# Corresponding states, and what Planck's constant does to them

**Conventions.** $N$ identical particles of mass $m$ in a volume $V$ have density $\rho=N/V$ and potential energy $U=\epsilon\sum_{i<j}\phi(r_{ij}/\sigma)$. A *family* is a set of fluids that share the function $\phi$ and differ in $\epsilon$, $\sigma$ and $m$. Reduced quantities are $t=kT/\epsilon$, $n=\rho\sigma^3$, $p^*=p\sigma^3/\epsilon$, $V^*=V/\sigma^3$, $U^*=U/\epsilon$ and $\mathbf x=\mathbf r/\sigma$. The thermodynamic limit is assumed to exist.

## Problem 1: scale the pressure

*Show that in classical mechanics $p^*$ depends on $t$ and $n$ alone within a family.*

**Student:** The partition function contains $m$ and $h$. How can they vanish?

**Lecturer:** The momentum integrals give a factor that depends on $N$, $T$ and $m$, but not on $V$. Pressure is a volume derivative, so that factor drops out. What remains is
$$Q=\int_V d^{3N}r\;e^{-U/kT}=\sigma^{3N}\int_{V^*}d^{3N}x\;e^{-U^*/t}=\sigma^{3N}Q^*(N,V^*,t).$$
With $p=kT\,\partial\ln Q/\partial V$ at fixed $N$ and $T$,
$$p^*=t\,\frac{\partial\ln Q^*}{\partial V^*}.$$
Pressure is intensive, so in the thermodynamic limit $N$ and $V^*$ enter through $N/V^*=n$:
$$\boxed{p^*=P_0(t,n)}$$

## Problem 2: the critical ratio

*Show that $Z_c=p_c/(\rho_c kT_c)$ is the same throughout a classical family that has a critical point. Does the scaled form alone fix its value?*

**Lecturer:** The critical point is a feature of the function $P_0$, at some pair of pure numbers $(t_c,n_c)$. Hence
$$kT_c=t_c\,\epsilon,\qquad \rho_c=\frac{n_c}{\sigma^3},\qquad p_c=\frac{\epsilon}{\sigma^3}P_0(t_c,n_c),\qquad Z_c=\frac{P_0(t_c,n_c)}{n_ct_c}.$$
Both $\epsilon$ and $\sigma$ cancel in $Z_c$.

**Student:** Then "universal" should mean one number for all fluids.

**Lecturer:** The proof used one function $P_0$. Compare two model functions with positive constants $\alpha$ and $\gamma$, and impose $\partial p^*/\partial n=\partial^2p^*/\partial n^2=0$ at fixed $t$:

| Model $p^*$ | $n_c$ | $t_c$ | $Z_c$ |
|---|---|---|---|
| $nt/(1-\gamma n)-\alpha n^2$ | $1/(3\gamma)$ | $8\alpha/(27\gamma)$ | $3/8$ |
| $nt-\alpha n^2+\gamma tn^3$ | $1/\sqrt{3\gamma}$ | $\alpha/\sqrt{3\gamma}$ | $1/3$ |

The scaled form alone does not fix $Z_c$. Universality here means equality within a family.

## Problem 3: restore quantum mechanics

*Find the extra variable that enters when the particles obey the Schrödinger equation.*

**Lecturer:** Divide the Hamiltonian by $\epsilon$ and measure lengths in $\sigma$:
$$\frac{H}{\epsilon}=-\frac{\Lambda^2}{8\pi^2}\sum_i\nabla_{x_i}^2+U^*,\qquad \Lambda=\frac{h}{\sigma\sqrt{m\epsilon}}.$$
The trace of $e^{-H/kT}$ depends on $N$, $V^*$, $t$ and $\Lambda$. The step of Problem 1 then gives, for given particle statistics and spin,
$$p^*=P(t,n,\Lambda).$$

**Student:** So the law is dead?

**Lecturer:** It has gained an argument. Two fluids of the family with equal $\Lambda$, statistics and spin still correspond, and their critical ratio is a common function $Z_c(\Lambda)$.

## Problem 4: why the correction starts at $\Lambda^2$

*Neglect exchange. Take $\phi$ smooth at nonzero separation, with a repulsion strong enough for the Boltzmann factor to suppress its derivatives at contact. Find the first correction.*

**Lecturer:** Write the trace as a sum over closed paths $\mathbf x_i(s)$, $0\le s\le 1/t$, with weight
$$\exp\left\{-\int_0^{1/t}ds\left[\frac{2\pi^2}{\Lambda^2}\sum_i\left|\frac{d\mathbf x_i}{ds}\right|^2+U^*\right]\right\}.$$
Split each path into its mean position and a fluctuation of zero mean. One Cartesian component of the fluctuation is
$$\eta(s)=\sum_{j\ge1}\left[a_j\cos(2\pi jts)+b_j\sin(2\pi jts)\right].$$
The kinetic term gives $a_j$ the weight $\exp(-4\pi^4j^2t\,a_j^2/\Lambda^2)$, and the same for $b_j$. So
$$\langle a_j^2\rangle=\frac{\Lambda^2}{8\pi^4j^2t},\qquad \langle\eta^2\rangle=\sum_{j\ge1}\langle a_j^2\rangle=\frac{\Lambda^2}{48\pi^2t}.$$

**Student:** Why is there no term linear in $\Lambda$? The typical $\eta$ is linear in it.

**Lecturer:** Expand $U^*$ about the mean positions. The linear term integrates to zero over $s$. The quadratic term turns the classical weight into
$$e^{-U^*/t}\left[1-\frac{\Lambda^2}{96\pi^2t^2}\sum_i\nabla_{x_i}^2U^*+O(\Lambda^4)\right].$$
Odd Gaussian moments vanish, so the next order is $\Lambda^4$. Taking the logarithm and the volume derivative gives
$$\boxed{p^*=P_0(t,n)+\Lambda^2P_1(t,n)+O(\Lambda^4)}$$
$$P_1=-\frac{1}{96\pi^2t}\frac{\partial}{\partial V^*}\Big\langle\sum_i\nabla_{x_i}^2U^*\Big\rangle_0,$$
where the average is classical and the derivative is at fixed $N$ and $t$.

**Student:** And $Z_c$?

**Lecturer:** Add a premise: the expansion holds with smooth coefficients around the classical critical point, and $\partial_t\partial_nP_0$ and $\partial_n^3P_0$ are nonzero there. The implicit function theorem then makes $t_c$ and $n_c$ smooth functions of $\Lambda^2$, so $Z_c(\Lambda)=Z_c(0)+O(\Lambda^2)$.

## Problem 5: a correction one can calculate

*For $\phi=4(x^{-12}-x^{-6})$ find the reduced second virial coefficient $b$, defined by $p^*/(nt)=1+bn+O(n^2)$, through order $\Lambda^2$. Then find the shift of the Boyle point, where $b=0$.*

**Lecturer:** For two particles, $\sum_i\nabla_{x_i}^2U^*=2\nabla^2\phi$. Therefore, through order $\Lambda^2$,
$$b=\frac12\int d^3x\left[1-e^{-\phi/t}\left(1-\frac{\Lambda^2}{48\pi^2t^2}\nabla^2\phi\right)\right]=b_0(t)+\Lambda^2b_1(t).$$
Integration by parts in the second term, with vanishing boundary terms, yields
$$b_0=2\pi\int_0^\infty(1-e^{-\phi/t})x^2dx,\qquad b_1=\frac{1}{24\pi t^3}\int_0^\infty e^{-\phi/t}\,\phi'(x)^2x^2dx.$$
The integrand of $b_1$ is nowhere negative, so $b_1>0$: the correction raises the pressure at this order in density.

Now put $y=x^{-3}$ and $E=e^{-4(y^4-y^2)/t}$. With an integration by parts in $b_0$,
$$b_0=\frac{16\pi}{3t}\int_0^\infty(2y^2-1)E\,dy,\qquad b_1=\frac{8}{\pi t^3}\int_0^\infty y^{8/3}(2y^2-1)^2E\,dy,$$
$$\frac{db_0}{dt}=\frac{8\pi}{3t^2}\int_0^\infty(1-y^2)E\,dy.$$
Let $b_0(t_0)=0$. Linearising $b=0$ in $\Lambda^2$,
$$t_B=t_0-\Lambda^2\,\frac{b_1(t_0)}{b_0'(t_0)}+O(\Lambda^4).$$
The integrals give a classical Boyle point $t_0$ of 3.418, a coefficient $b_1(t_0)$ of 0.0864 and a slope $b_0'(t_0)$ of 0.497. The slope is positive, so the Boyle point moves down.

## Problem 6: hydrogen

*Model H$_2$ as structureless particles of mass 2.016 amu with the $\phi$ of Problem 5. The assumed parameters are a length $\sigma$ of 0.3 nm and an energy $\epsilon/k$ of 36 K. Neglect exchange. How far does this fluid depart from the classical law?*

**Lecturer:** First, $\Lambda=h/(\sigma\sqrt{m\epsilon})$ comes to 1.71.

**Student:** That is larger than one. You expand in it?

**Lecturer:** The expansion is in the path fluctuation. For two particles the variances add, so one component of their separation has the root-mean-square fluctuation $\sqrt{\Lambda^2/(24\pi^2t_0)}$ at $t=t_0$, in units of $\sigma$. That is 0.0602, less than a tenth of $\Lambda$. The results below keep the $\Lambda^2$ term and drop $\Lambda^4$.

| Quantity | Classical limit | Through order $\Lambda^2$ |
|---|---|---|
| $b$ at $t=t_0$ | 0 | 0.253 |
| Reduced Boyle temperature | 3.42 | 2.91 |
| Boyle temperature (K) | 123 | 105 |

At $t=t_0$ and a reduced density $n$ of 0.1, the second virial term adds 0.0253 to $p^*/(nt)$. In the classical limit it adds nothing at the same $t$ and $n$. The reduced state is the same, yet this contribution to the reduced pressure differs.

**Student:** You could hide that by choosing another $\epsilon$ and $\sigma$.

**Lecturer:** Then change the mass alone. Give the model particles the mass 4.028 amu of D$_2$ and keep $\phi$, $\epsilon$ and $\sigma$. The classical law predicts the same $p(\rho,T)$ for both masses, hence one Boyle temperature. Since $\Lambda^2\propto1/m$, the heavier fluid has a $\Lambda$ of 1.21 and a Boyle temperature of 114 K, against 105 K for the lighter one. No common choice of $\epsilon$ and $\sigma$ in the classical law can produce that difference. The two fluids belong to one family, but they sit at different values of $\Lambda$ in $p^*=P(t,n,\Lambda)$.

Changing the mass alone splits the single classical curve $b_0(t)$ into separate curves $b_0+\Lambda^2b_1$, plotted here against $t$ for the masses of D$_2$ and H$_2$ at the same $\sigma$ of 0.3 nm and $\epsilon/k$ of 36 K. The correction lifts $b$ at every $t$ shown, more for the lighter fluid, so the crossing of $b=0$, the Boyle point before linearisation, moves to lower $t$ as $\Lambda$ grows.

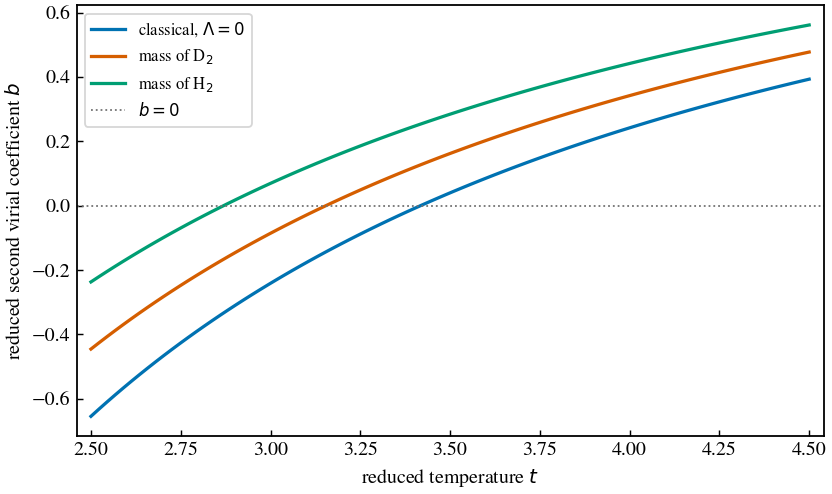

